Dear Clara,

An electroless copper bath can miss the prediction from its two half-reactions in two ways: in rate and in potential. These two discrepancies fix two coupling factors, one for formaldehyde oxidation and one for copper reduction. I derive the inversion first. Then I solve a model with two surface sites in which both factors are known beforehand, so that the inversion can be checked against them.

\section*{The inversion}

Let $E$ be the electrode potential against one fixed reference, and let both partial current densities be counted positive and refer to the same area. Measured in separate solutions, they follow the Tafel laws
\begin{equation}
i_a^{0}(E)=A\,e^{E/b_a},\qquad i_c^{0}(E)=C\,e^{-E/b_c}.
\label{tafel}
\end{equation}
Here $a$ denotes formaldehyde oxidation and $c$ copper reduction. The slopes $b_a,b_c>0$ are potentials per factor $e$ in current. No external current flows during deposition, and these two reactions carry all the charge. The predicted potential and rate therefore satisfy
\begin{equation}
i_{\rm pred}=A\,e^{E_{\rm pred}/b_a}=C\,e^{-E_{\rm pred}/b_c}.
\label{pred}
\end{equation}

In the complete bath, let coupling multiply the two currents by positive factors $g_a$ and $g_c$ and leave the slopes unchanged. The balance becomes
\begin{equation}
i_{\rm obs}=g_aA\,e^{E_{\rm obs}/b_a}=g_cC\,e^{-E_{\rm obs}/b_c}.
\label{obs}
\end{equation}
Define $Q=i_{\rm obs}/i_{\rm pred}$ and $d=E_{\rm obs}-E_{\rm pred}$. Dividing (\ref{obs}) by (\ref{pred}), branch by branch, gives
\begin{equation}
Q=g_a\,e^{d/b_a}=g_c\,e^{-d/b_c}.
\label{branches}
\end{equation}
Each equality contains one unknown factor, so the solution is unique:
\begin{equation}
g_a=Q\,e^{-d/b_a},\qquad g_c=Q\,e^{d/b_c}.
\label{inverse}
\end{equation}

The forward relations follow from the same two equalities. Equating the branches in (\ref{branches}) gives $d$, and inserting $d$ gives $Q$:
\begin{equation}
d=\frac{b_ab_c}{b_a+b_c}\ln\frac{g_c}{g_a},\qquad
Q=g_a^{\,b_a/(b_a+b_c)}\,g_c^{\,b_c/(b_a+b_c)}.
\label{forward}
\end{equation}
The sign of $d$ thus tells which factor is larger, but not whether either one exceeds 1. If copper reduction alone is accelerated, $g_a=1$ and the operating point moves along the measured anodic curve, with $Q=e^{d/b_a}$. A larger $Q$ at the same $d$ means that oxidation is accelerated too.

\section*{Two sites, four configurations}

Take a model copper seed film covered with independent pairs of neighbouring sites. One site of each pair can hold a copper complex, the other a species formed from formaldehyde. When both are held, the energy of the pair is lower by $\varepsilon$ than the sum of the two separate adsorption energies. Adsorption stays in equilibrium during deposition and does not depend on $E$. The four configurations then have these statistical weights:

\begin{center}
\begin{tabular}{ll}
both sites empty & $1$\\
formaldehyde species alone & $x$\\
copper complex alone & $y$\\
both held & $wxy$, with $w=e^{\varepsilon/k_BT}$
\end{tabular}
\end{center}

Their sum is $Z=1+x+y+wxy$. The weight $x$ is proportional to the formaldehyde activity and $y$ to that of the copper complex. Both activities are the same in the complete bath as in the corresponding separate solution. The occupation probabilities are
\begin{equation}
\theta_a=\frac{x+wxy}{Z},\qquad \theta_c=\frac{y+wxy}{Z}.
\label{theta}
\end{equation}

Each held species reacts with a rate constant that does not depend on its neighbour. The partial currents are therefore
\begin{equation}
i_a=j_a\theta_a e^{E/b_a},\qquad i_c=j_c\theta_c e^{-E/b_c},
\label{modelcurrents}
\end{equation}
where $j_a$ and $j_c$ are the current densities at full occupation and $E=0$. The separate anodic solution has $y=0$ and occupation $\theta_a^0=x/(1+x)$. The separate cathodic solution has $x=0$ and occupation $\theta_c^0=y/(1+y)$. Hence $A=j_a\theta_a^0$ and $C=j_c\theta_c^0$, and the coupling factors are ratios of occupations:
\begin{equation}
g_a=\frac{(1+wy)(1+x)}{Z},\qquad g_c=\frac{(1+wx)(1+y)}{Z}.
\label{gmodel}
\end{equation}
Subtracting $1=Z/Z$ and expanding the products leaves
\begin{equation}
g_a-1=\frac{(w-1)\,y}{Z},\qquad g_c-1=\frac{(w-1)\,x}{Z}.
\label{excess}
\end{equation}

For $\varepsilon>0$ formaldehyde accelerates copper reduction, because it raises the occupation of the neighbouring copper site. The same attraction raises the occupation of the formaldehyde site, so copper accelerates oxidation in return. The two excesses have the ratio
\begin{equation}
\frac{g_c-1}{g_a-1}=\frac{x}{y}\qquad (w\neq1),
\label{ratio}
\end{equation}
from which the pair energy has dropped out.

\section*{Numbers}

All parameters here are assumed values of the model. I take $T=330$ K, $\varepsilon=0.06$ eV, $x=2$ and $y=0.25$. The slopes are $b_a=60$ mV and $b_c=50$ mV, and the full-occupation currents are $j_a=3$ and $j_c=40$ $\mathrm{mA\,cm^{-2}}$. The pair factor is then $w=8.25$, and (\ref{gmodel}) gives $g_a=1.25$ and $g_c=2.97$.

Solving the balance without and with coupling gives:

\begin{center}
\begin{tabular}{lcc}
 & predicted & complete bath\\
\hline
$\theta_a$ & 0.667 & 0.830\\
$\theta_c$ & 0.200 & 0.593\\
$E$ (mV) & 37.8 & 61.5\\
$i$ ($\mathrm{mA\,cm^{-2}}$) & 3.76 & 6.94
\end{tabular}
\end{center}

In the predicted column, each occupation belongs to its own separate solution. From the last two rows, $d=23.7$ mV and $Q=1.85$.

Now forget the sites and keep $Q$, $d$ and the slopes. Equation (\ref{inverse}) returns
\begin{equation}
Q\,e^{-d/b_a}=1.25,\qquad Q\,e^{d/b_c}=2.97.
\label{returned}
\end{equation}
These are the two occupation ratios of the model. Acceleration of copper reduction alone would have required $Q=e^{d/b_a}=1.48$ at this shift. The larger value of $Q$ reveals the return effect on oxidation.

The inversion compares two crossings of partial-current curves, plotted here against $E$ for the separate solutions and for the complete bath, with $T=330$ K, $\varepsilon=0.06$ eV, $x=2$, $y=0.25$, $b_a=60$ mV, $b_c=50$ mV, $j_a=3$ $\mathrm{mA\,cm^{-2}}$ and $j_c=40$ $\mathrm{mA\,cm^{-2}}$. Coupling raises both curves, reduction more than oxidation, so the operating point moves from 37.8 to 61.5 mV and to a higher current. The new point lies above the separate oxidation curve, on which it would have stayed if copper reduction alone had been accelerated.

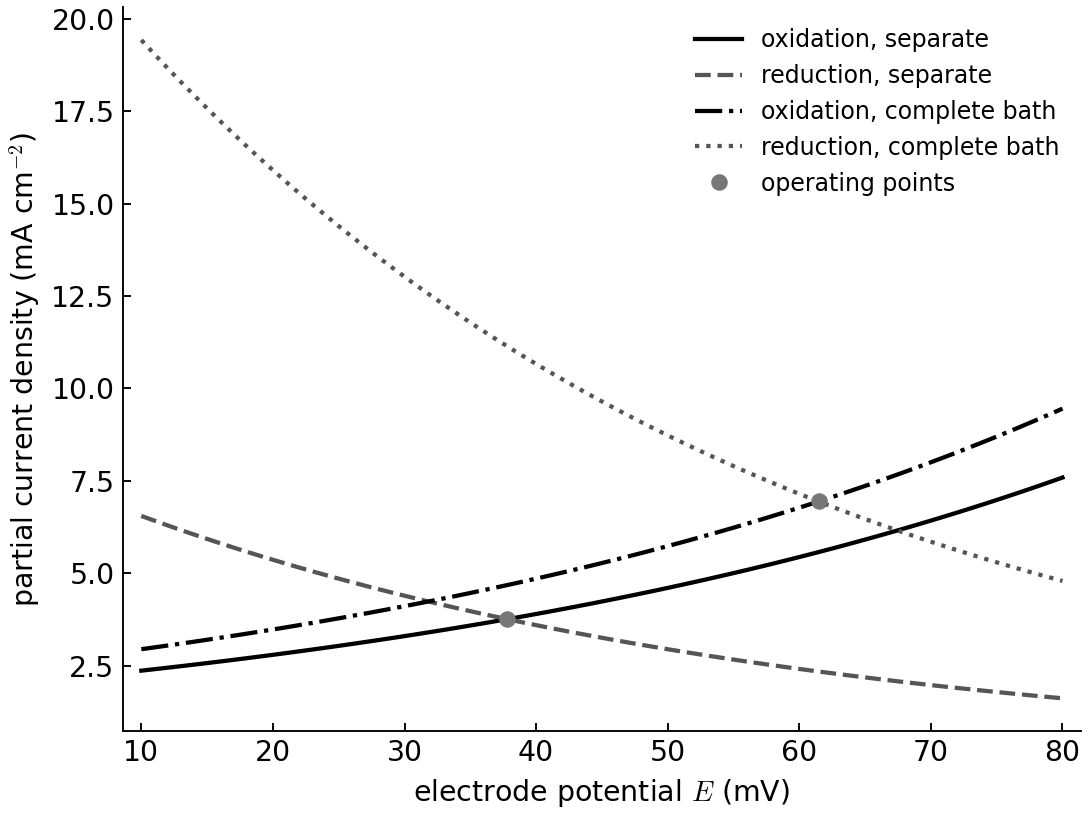

The pair energy can be recovered as well. Solving the second part of (\ref{excess}) for $w$, with $u=g_c-1$, gives
\begin{equation}
w=\frac{x+u(1+x+y)}{x(1-uy)},\qquad \varepsilon=k_BT\ln w.
\label{recover}
\end{equation}
With $g_c$ taken from (\ref{returned}), the result is $\varepsilon=0.0600$ eV, the energy put in.

\section*{What is general and what belongs to the pair}

The inversion (\ref{inverse}) uses the Tafel laws, the charge balance and unchanged slopes. It needs no surface mechanism. The site pair adds two statements that your data could contradict: both factors lie on the same side of 1, and their excesses obey (\ref{ratio}). A result with $g_c>1>g_a$ would still be a valid inversion, but it would rule out this pair model.

The factors may also depend on potential. Equation (\ref{obs}) then holds with their values at $E_{\rm obs}$, and (\ref{inverse}) returns $g_a(E_{\rm obs})$ and $g_c(E_{\rm obs})$. One operating point says nothing about their values elsewhere. A small polarization of the complete bath supplies a test. With constant factors, the net current at $E=E_{\rm obs}+\eta$ is
\begin{equation}
i_{\rm net}=i_{\rm obs}\left(e^{\eta/b_a}-e^{-\eta/b_c}\right),\qquad
\left.\frac{di_{\rm net}}{d\eta}\right|_{0}=i_{\rm obs}\left(\frac1{b_a}+\frac1{b_c}\right).
\label{polar}
\end{equation}
The model gives a slope of 0.254 $\mathrm{mA\,cm^{-2}\,mV^{-1}}$. Potential-dependent factors add $i_{\rm obs}\,(d\ln g_a/dE-d\ln g_c/dE)$ to the slope. A mismatch therefore refutes constant factors, while agreement shows that the two logarithmic derivatives are equal.

\section*{For your measurement}

\begin{enumerate}
\item Obtain $i_{\rm obs}$ from the copper mass gained per area and time, with two electrons per Cu(II) ion reduced. This requires that copper reduction carries all the cathodic charge and that the mass gain is all copper. An ammeter in the external circuit reads zero at $E_{\rm obs}$ and cannot supply this rate.

\item Check the unit of the slopes. If they are quoted per decade, $B=b\ln10$, the inversion reads $g_a=Q\,10^{-d/B_a}$ and $g_c=Q\,10^{d/B_c}$. Putting decade slopes into (\ref{inverse}) would turn the model's factors into 1.56 and 2.27. Their excesses would have the ratio 2.28, where (\ref{ratio}) demands 8.

\item Determine $x$ and $y$ from the separate solutions if you want to test the pair model. At fixed potential the anodic current is proportional to $x/(1+x)$, so $x$ is the formaldehyde activity divided by the activity at which the current reaches half its saturation value. The copper solution gives $y$ in the same way.

\item Reduce the error of the factor that lies closer to 1. Let $R=(g_c-1)/(g_a-1)$ and $k_m=g_m/(g_m-1)$ for $m=a,c$. For independent errors $s_Q$ in $\ln Q$ and $s_d$ in $d$, with known slopes, first-order propagation gives
\begin{equation}
\left(\frac{s_R}{R}\right)^2=(k_c-k_a)^2s_Q^2+\left(\frac{k_c}{b_c}+\frac{k_a}{b_a}\right)^2s_d^2.
\label{error}
\end{equation}
With assumed errors $s_Q=0.05$ and $s_d=2$ mV, the model has $k_a=5.07$, $k_c=1.51$ and $s_R/R=0.29$. The larger coefficient belongs to oxidation, whose factor is closer to 1.
\end{enumerate}

The order of work is therefore: measure both slopes, predict the crossing, read $Q$ and $d$ in the complete bath, and invert. The polarization slope then tests whether the factors are constant, and the ratio of the excesses tests the site pair.

Yours,

Martin